Composition of a pseudomorphic layer from its peak separation

1. Premises and conventions

A pseudomorphic, or coherent, layer is a crystalline film whose lattice matches that of its substrate in the plane of the interface. Its composition fixes the lattice parameter it would have if it were free of stress. Coherence and elasticity turn that parameter into a spacing of atomic planes along the surface normal, and the spacing fixes the angle of an X-ray reflection. The steps below follow this chain from composition to angle and then invert it. At each line marked "Predict", work out your own answer before reading on.

P1, geometry. The substrate is a cubic crystal with lattice parameter a_S and a flat (001) surface. It is taken as rigid, so it stays flat and unstrained. Axes 1, 2 and 3 lie along [100], [010] and [001], and z is the height along axis 3, pointing out of the crystal. The layer is uniform in composition and thickness and laterally unbounded. Its state does not vary along axes 1 and 2.

P2, relaxed layer. Free of stress, the layer would be cubic with lattice parameter a_L and with its axes parallel to those of the substrate. Both lattice parameters refer to the temperature of the measurement. The relaxed mismatch is defined relative to the substrate:

f = (a_L − a_S)/a_S, so that a_L = a_S(1 + f).   (1)

P3, coherence. Throughout its thickness the layer has the square in-plane lattice of the substrate, with side a_S.

P4, elasticity. The layer obeys Hooke's law with its own cubic constants C₁₁, C₁₂ and C₄₄, and its elastic energy is positive for every nonzero strain. Strain is measured from the relaxed layer. Tensile strain and tensile stress count as positive. The layer is at rest, no body force acts on it, and its top surface carries no load.

P5, structure. Both crystals have the diamond structure. The atoms of the layer follow its homogeneous strain, and every site of the alloy is occupied by the same average atom.

P6, scattering. The incident X-rays form a plane wave of wavelength λ. They are scattered once and elastically, with no absorption and with refractive index 1. The amplitude scattered by one atomic plane is taken as independent of angle. The peak of each crystal is defined as the principal maximum of its own scattered intensity, with no interference term between layer and substrate.

P7, composition. The layer is an alloy in which a fraction x of the substrate's atoms is replaced by a second element. Its relaxed lattice parameter is linear in x (Vegard's law), so that

f = m x,   (2)

where the nonzero constant m is the mismatch at x = 1. The elastic constants of the layer are taken as independent of x.

2. The strain in the plane

Predict: for a layer with f > 0, what is the sign of the in-plane strain? Is its magnitude equal to f?

By P3, a cell edge along axis 1 or 2 has the length a_S, while its relaxed length is a_L. By P4, the strain is the change of length divided by the relaxed length. The two in-plane normal strains therefore share one value:

ε₁₁ = ε₂₂ = ε∥ = (a_S − a_L)/a_L = −f/(1 + f).   (3)

The last form follows on inserting (1). The square lattice stays square, so the in-plane shear ε₁₂ is zero.

A layer with f > 0 is thus compressed in the plane. Its strain equals −f to first order in f. The factor 1/(1 + f) appears because the mismatch is referred to a_S and the strain to a_L. Keep this factor, because it cancels in section 5.

3. The stress along the normal

Coherence has fixed three of the six strain components. The other three, ε₁₃, ε₂₃ and ε₃₃, need three further conditions.

Predict: which quantity vanishes along the normal, the strain or the stress? Does it vanish at the top surface alone or throughout the layer?

A body at rest with no body force has a stress tensor of zero divergence. By P1, the derivatives along axes 1 and 2 are zero, and the three equilibrium equations reduce to

dσ₁₃/dz = 0,  dσ₂₃/dz = 0,  dσ₃₃/dz = 0.

Each of these stresses is therefore constant through the thickness. They are the three components of the force per unit area on a plane normal to axis 3, and by P4 that force is zero at the top surface. A constant that is zero at one height is zero at every height:

σ₁₃ = σ₂₃ = σ₃₃ = 0 throughout the layer.   (4)

It is the stress that vanishes, and the strain along the normal takes whatever value makes it vanish.

4. The strain along the normal

In the cube axes, Hooke's law for a cubic crystal reads

σ₁₁ = C₁₁ε₁₁ + C₁₂(ε₂₂ + ε₃₃),
σ₂₂ = C₁₁ε₂₂ + C₁₂(ε₁₁ + ε₃₃),
σ₃₃ = C₁₁ε₃₃ + C₁₂(ε₁₁ + ε₂₂),
σ₁₂ = 2C₄₄ε₁₂,  σ₁₃ = 2C₄₄ε₁₃,  σ₂₃ = 2C₄₄ε₂₃.   (5)

The shear strains here are tensor components, half the engineering shears. The elastic energy per unit volume is half the sum of stress times strain over all nine pairs of indexes:

U = ½C₁₁(ε₁₁² + ε₂₂² + ε₃₃²) + C₁₂(ε₁₁ε₂₂ + ε₂₂ε₃₃ + ε₃₃ε₁₁) + 2C₄₄(ε₁₂² + ε₁₃² + ε₂₃²).   (6)

By P4, U is positive for every nonzero strain, and four trial strains of size ε turn this into conditions on the constants. A single normal strain gives ½C₁₁ε², and a single shear gives 2C₄₄ε². The pair ε₁₁ = −ε₂₂ = ε gives (C₁₁ − C₁₂)ε². Three equal normal strains give (3/2)(C₁₁ + 2C₁₂)ε². Hence

C₁₁ > 0,  C₄₄ > 0,  C₁₁ − C₁₂ > 0,  C₁₁ + 2C₁₂ > 0.   (7)

Predict: combine (4) with (5). Which of the three elastic constants drops out, and where does a factor 2 come from?

Since C₄₄ is not zero, σ₁₃ = σ₂₃ = 0 requires ε₁₃ = ε₂₃ = 0. All shears are then zero, and C₄₄ drops out. The cell keeps its right angles and becomes tetragonal, with its third axis along the surface normal.

Write ε⊥ for ε₃₃ and put σ₃₃ = 0 into the third line of (5):

0 = C₁₁ε⊥ + C₁₂(ε∥ + ε∥).

With the abbreviation r = C₁₂/C₁₁, the solution is

ε⊥ = −2r ε∥.   (8)

The factor 2 counts the two in-plane directions, each of which contributes C₁₂ε∥ to the normal stress. Because ε∥ is the same at every height, so is ε⊥. For positive C₁₂, a layer compressed in the plane is stretched along the normal.

The energy gives the same answer. With zero shears and ε₁₁ = ε₂₂ = ε∥, equation (6) becomes

U = (C₁₁ + C₁₂)ε∥² + 2C₁₂ε∥ε⊥ + ½C₁₁ε⊥².

At fixed ε∥, its derivative with respect to ε⊥ is 2C₁₂ε∥ + C₁₁ε⊥, which vanishes at the value (8). The second derivative is C₁₁ > 0, so this value is the minimum.

Inserting (8) into the first line of (5) gives the in-plane stress that holds the layer in registry:

σ∥ = (C₁₁ + C₁₂ − 2C₁₂²/C₁₁)ε∥ = [(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/C₁₁]ε∥.   (9)

By (7) the bracket is positive, so the stress is compressive when f > 0.

5. The perpendicular mismatch

Let c be the height of the strained cell. Define the perpendicular mismatch, again relative to the substrate, as

f⊥ = (c − a_S)/a_S.

Predict: is f⊥ the same as ε⊥? If it is not, what has to be added?

The strain ε⊥ compares c with a_L, whereas f⊥ compares c with a_S. The difference between a_L and a_S has to be counted as well. From the definition of strain, c = a_L(1 + ε⊥). Insert (8) and then (3):

c = a_L − 2r a_L ε∥ = a_L − 2r a_L(a_S − a_L)/a_L.

The factor a_L cancels in the last term, leaving

c = a_L + 2r(a_L − a_S).   (10)

Subtract a_S from both sides, divide by a_S, and use (1):

f⊥ = K f,  with K = 1 + 2C₁₂/C₁₁.   (11)

No expansion in f was made between Hooke's law and (11). The term 1 in K is the mismatch that the layer would have if it were relaxed. The term 2C₁₂/C₁₁ is the elastic response to being forced onto the substrate. The constants are those of the layer, since the rigid substrate does not deform.

Predict: what range of values can K take, and what happens to the cell volume at the upper end?

The last inequality in (7) gives K > 0. The third gives r < 1 and hence K < 3. Since K is positive, f⊥ has the sign of f. For C₁₂ = 0, K equals 1 and the cell keeps its relaxed height. The ratio of the strained cell volume to the relaxed one is

a_S²c/a_L³ = (1 + Kf)/(1 + f)³ = 1 + (K − 3)f + …

In the limit K → 3 the layer therefore keeps its volume to first order in f.

6. From plane spacing to peak angle

In a symmetric reflection from the (001) planes, the incident and the scattered beam make the same glancing angle θ with the surface, with θ between 0 and π/2. The scattered beam is turned through 2θ. Angles in the formulas are in radians.

Take the plane of incidence to contain axes 1 and 3, and let k = 2π/λ. The incident wave vector is k(cos θ, 0, −sin θ), and the scattered one is k(cos θ, 0, sin θ). Their difference, the scattering vector, points along axis 3 and has the length

q = 2k sin θ = (4π/λ) sin θ.   (12)

An atom at height z scatters with the phase factor exp(−iqz), whatever its lateral position. All atoms of one (001) plane thus scatter in phase, and the heights of the planes determine the interference.

Predict: how many atomic planes does a diamond cell contain along [001], and which is the lowest symmetric reflection?

In units of the cell edges, the diamond structure has atoms at (0, 0, 0), (½, ½, 0), (½, 0, ½) and (0, ½, ½), and at these four positions shifted by (¼, ¼, ¼). The eight heights are 0, ¼, ½ and ¾, each occurring twice. The cell therefore contains four equally populated, equally spaced planes. By P5 they stay equally spaced under the strain. Their spacing d is c/4 in the layer and a_S/4 in the substrate.

Consider M such planes at heights jd, with j = 0, 1, …, M − 1, and write φ = qd for the phase step between neighbors. By P6 their amplitudes add. In units of the amplitude of one plane, the total is the geometric series

A = Σ exp(−ijφ) = [1 − exp(−iMφ)]/[1 − exp(−iφ)].

Using |1 − exp(−iφ)|² = 4 sin²(φ/2), and the same identity with Mφ in the numerator, gives the intensity

|A|² = sin²(Mφ/2)/sin²(φ/2).   (13)

A sum of M terms of modulus 1 has modulus at most M, and it reaches M when all terms have the same phase. The principal maxima therefore lie at φ = 2πn, where n is a positive integer for a reflection. Their positions do not depend on M, so the same condition serves for the thin layer and the thick substrate. With (12), it is Bragg's law:

2d sin θ = nλ.   (14)

A reflection is labeled 00l when the phase advances by 2πl over one cell height. Four planes make up one cell, so l = 4n, and the lowest symmetric reflection is 004.

7. The peak separation

Let θ_B be the Bragg angle of the substrate and θ_L that of the layer, in the same order n. Both reflections are taken to exist, which requires 2nλ to be smaller than both a_S and c. Define the separation as

Δθ = θ_L − θ_B.

It refers to the glancing angle, so on a scale of 2θ the two peaks are 2Δθ apart.

Predict: on which side of the substrate peak does a layer with f > 0 appear?

Write (14) for each crystal:

2(a_S/4) sin θ_B = nλ,  2(c/4) sin θ_L = nλ.

The right sides are equal, so c sin θ_L = a_S sin θ_B. With c = a_S(1 + f⊥), this is

(1 + f⊥) sin θ_L = sin θ_B.   (15)

Solving for θ_L and using (11) gives

Δθ = arcsin[sin θ_B/(1 + Kf)] − θ_B.   (16)

For f > 0 the denominator exceeds 1. The sine increases between 0 and π/2, so θ_L is smaller than θ_B. A layer compressed in the plane appears on the low-angle side of the substrate peak, and a layer under tension appears on the high-angle side.

Predict: expand (16) for small mismatch. Which trigonometric function of θ_B multiplies f⊥?

Regard θ_L as a function of f⊥ and differentiate (15), whose right side is constant:

sin θ_L + (1 + f⊥) cos θ_L · dθ_L/df⊥ = 0.

Hence

dθ_L/df⊥ = −tan θ_L/(1 + f⊥).   (17)

At f⊥ = 0 the two angles coincide, and the slope is −tan θ_B. To first order in the mismatch, therefore,

Δθ ≈ −f⊥ tan θ_B = −(1 + 2C₁₂/C₁₁) f tan θ_B.   (18)

The displacement is the product of the relaxed mismatch, the elastic factor K and the geometric factor −tan θ_B. At a given mismatch, a reflection with a larger Bragg angle gives a larger first-order separation.

Predict: for f > 0, does (18) overstate or understate the distance between the peaks?

Differentiate (17) once more. The derivative of tan θ_L with respect to θ_L is 1 + tan²θ_L, and (17) supplies the inner derivative:

d²θ_L/df⊥² = (1 + tan²θ_L) tan θ_L/(1 + f⊥)² + tan θ_L/(1 + f⊥)²
= tan θ_L (2 + tan²θ_L)/(1 + f⊥)².   (19)

Taylor's formula about f⊥ = 0 then gives

Δθ = −f⊥ tan θ_B [1 − (1 + ½tan²θ_B) f⊥ + …].   (20)

The leading relative correction to (18) thus has the magnitude (1 + ½tan²θ_B)|f⊥|, and the first-order form requires this quantity to be small compared with 1. Moreover, (19) is positive at every angle between 0 and π/2, so the curve of Δθ against f⊥ lies above its tangent at the origin. For f > 0 both curve and tangent are negative, and (18) overstates the distance between the peaks.

8. From separation to composition

Now let Δθ be the measured quantity, with λ, a_S, m and r known. The angle θ_B is calculated from (14). A constant offset of the angle scale shifts both peak readings equally and cancels in Δθ.

Predict: which three operations lead from Δθ back to x, and in what order?

First undo the diffraction. Put θ_L = θ_B + Δθ into (15) and solve for the perpendicular mismatch:

f⊥ = sin θ_B/sin(θ_B + Δθ) − 1.   (21)

Next undo the elastic distortion: by (11), f = f⊥/K. Finally undo the composition law: by (2), x = f/m. Together these give

x = [sin θ_B/sin(θ_B + Δθ) − 1]/[m(1 + 2C₁₂/C₁₁)].   (22)

This is the composition of the layer under premises P1 to P7. It is unique, because θ_L falls monotonically with f⊥ by (17), and because neither K nor m is zero.

Inverting (18) in the same way gives the first-order estimate

x₁ = −Δθ cot θ_B/[m(1 + 2C₁₂/C₁₁)].   (23)

Since the curve lies above its tangent, Δθ > −f⊥ tan θ_B for any nonzero mismatch, which rearranges to −Δθ cot θ_B < f⊥. For m > 0 it follows that x₁ is smaller than x.

9. What the composition depends on

Predict: the number of planes in the layer does not appear in (22). What does it control?

It controls the width of the layer peak. The zeros of (13) next to a principal maximum lie at φ = 2πn ± 2π/M. At the substrate's Bragg angle, q equals 2πn/(a_S/4), so the phase step in the layer is

φ = 2πn c/a_S = 2πn + 2πn f⊥.

The substrate peak therefore lies outside the central lobe of the layer peak when 2πn|f⊥| exceeds 2π/M, that is, when

nM|f⊥| > 1.   (24)

Here M is the number of planes in the layer, whose thickness is t = Mc/4. The smaller the mismatch, the thicker the layer must be to meet this condition.

Predict: does a given fractional error in C₁₂/C₁₁ matter more or less than the same fractional error in m?

Each error follows from a derivative of (22). For the angle, the derivative of (21) is −sin θ_B cos θ_L/sin²θ_L. With (15), a small change δ(Δθ) then changes the inferred composition by

δx = −[(1 + f⊥) cot θ_L/(Km)] δ(Δθ).   (25)

At a fixed separation, f⊥ is fixed and x = f⊥/[m(1 + 2r)]. Taking the logarithm and differentiating gives, to first order,

δx/x = −δm/m − (2r/K)(δr/r).   (26)

For r > 0 the weight 2r/K = 2r/(1 + 2r) is less than 1. A fractional error in the elastic ratio thus matters less than the same fractional error in m, which passes into x with weight 1.

Predict: can the symmetric separation itself confirm that the layer is coherent?

To decide this, replace P3 by a uniform in-plane parameter a∥ = a_S(1 + Rf). The degree of relaxation R is 0 for a coherent layer and 1 for a layer free of stress. Equation (3) becomes ε∥ = (a∥ − a_L)/a_L, and the argument leading to (8) is unchanged. In place of (10) one finds c = a_L + 2r(a_L − a∥). Since a_L − a∥ = a_S(1 − R)f, this gives

f⊥ = [1 + 2r(1 − R)] f.   (27)

The separation fixes the product on the right and cannot fix its two factors separately. A coherent layer of mismatch f and a fully relaxed layer of mismatch Kf have their peaks at the same angle. Coherence is therefore a premise of (22), and the symmetric separation does not test it.

10. Numerical illustration: a model of Si0.8Ge0.2 on Si, 004 reflection

Take a germanium fraction x = 0.2, a wavelength λ = 0.154 nm, the order n = 1, and a layer of M = 600 atomic planes. The model has an assumed substrate lattice parameter a_S = 0.54 nm and an assumed mismatch m = 0.04 at x = 1. The compiled elastic constants of silicon are C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018, temperature not stated), and the layer is assumed to share them. The layer is also assumed to be coherent. The results below are those of this model.

The elastic ratio and the elastic factor are

r = 0.3860,  K = 1 + 2r = 1.772.

By (2) the relaxed mismatch is f = 0.800 %, so a_L = 0.54432 nm. Equations (3), (8) and (9) give

ε∥ = −0.794 %,  ε⊥ = 0.613 %,  σ∥ = −1.43 GPa.

The cell height from (10) is c = 0.54766 nm, and the layer is t = 82.1 nm thick. The perpendicular mismatch from (11) is f⊥ = 1.418 %. The product nM|f⊥| equals 8.51, so condition (24) is met.

For the substrate, (14) gives sin θ_B = 2λ/a_S = 0.57037. Hence θ_B = 34.776° and tan θ_B = 0.6944.

Predict: use these numbers in (18), and decide whether the layer peak lies nearer to the substrate peak than your estimate or farther from it.

The first-order form (18) gives Δθ ≈ −0.009844 rad, or -2030 arcseconds. Equation (16) gives θ_L = 34.222° and Δθ = -1995 arcseconds. The peak lies nearer, by 1.73 % of the first-order estimate. The correction term in (20) predicts 1.76 %, and including it gives Δθ ≈ -1995 arcseconds.

Now go backward from a made-up reading, in which the layer peak lies 2000 arcseconds below the substrate peak on the θ scale. Then Δθ = −0.009696 rad. The three operations of section 8 give

f⊥ = 1.421 % from (21),
f = f⊥/K = 0.8019 %,
x = f/m = 0.2005.

The first-order estimate (23) is x₁ = 0.1970, lower by 0.0035. Omitting K, which by (27) amounts to treating the layer as fully relaxed, would give 0.355.

The coherent layer's curve falls more steeply than the fully relaxed layer's, so the same reading meets the first at x = 0.200 and the second only at x = 0.355. The figure shows Δθ against x for the 004 reflection at fixed λ = 0.154 nm, a_S = 0.54 nm and m = 0.04, using (16) with K = 1.772 for the coherent layer and with K replaced by 1 for the relaxed one. The first-order line (18) is tangent to the coherent curve at the origin and lies below it elsewhere, overstating the distance between the peaks more as x grows.

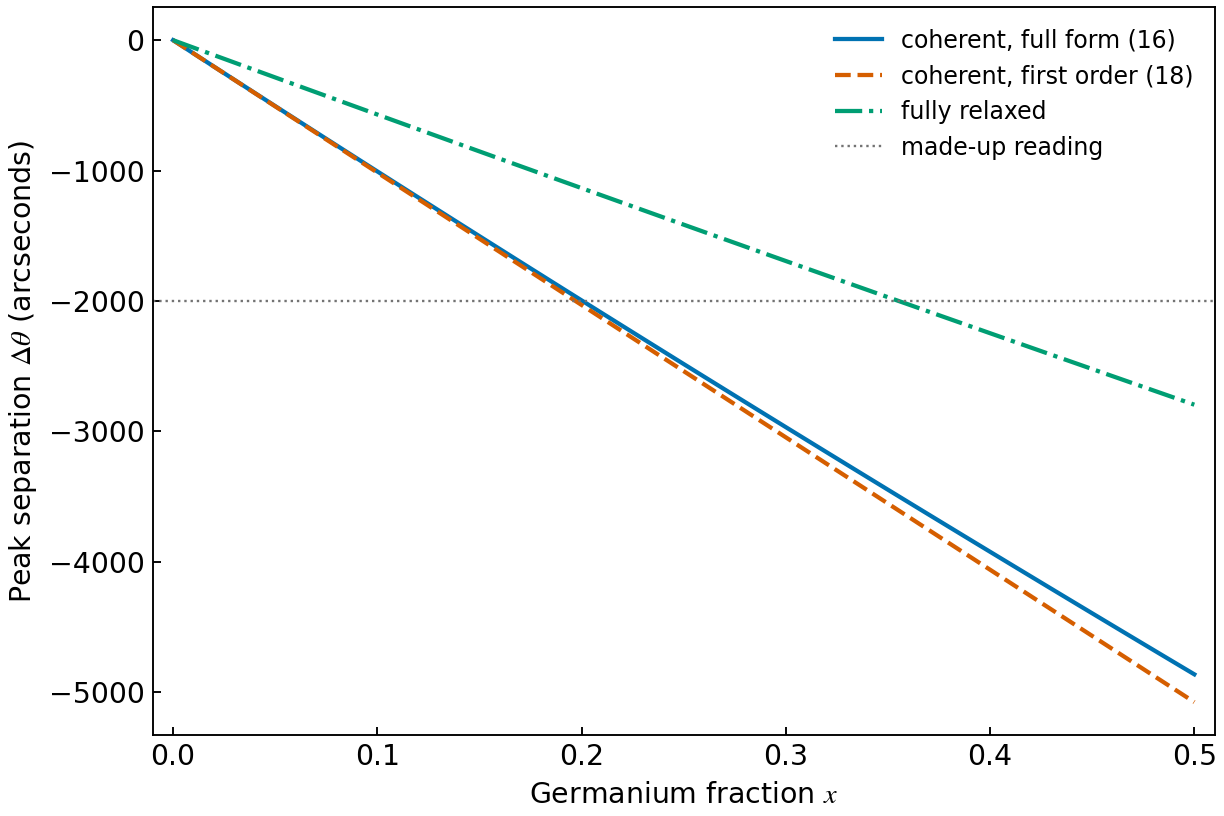

By (25), a reading error of 10 arcseconds changes x by 0.0010 in magnitude, which is less than the difference between (22) and (23). By (26), raising the assumed elastic ratio of the layer by 10 % lowers x by about 0.009. With the parameters as stated, the reading corresponds to a coherent layer of germanium fraction x = 0.200.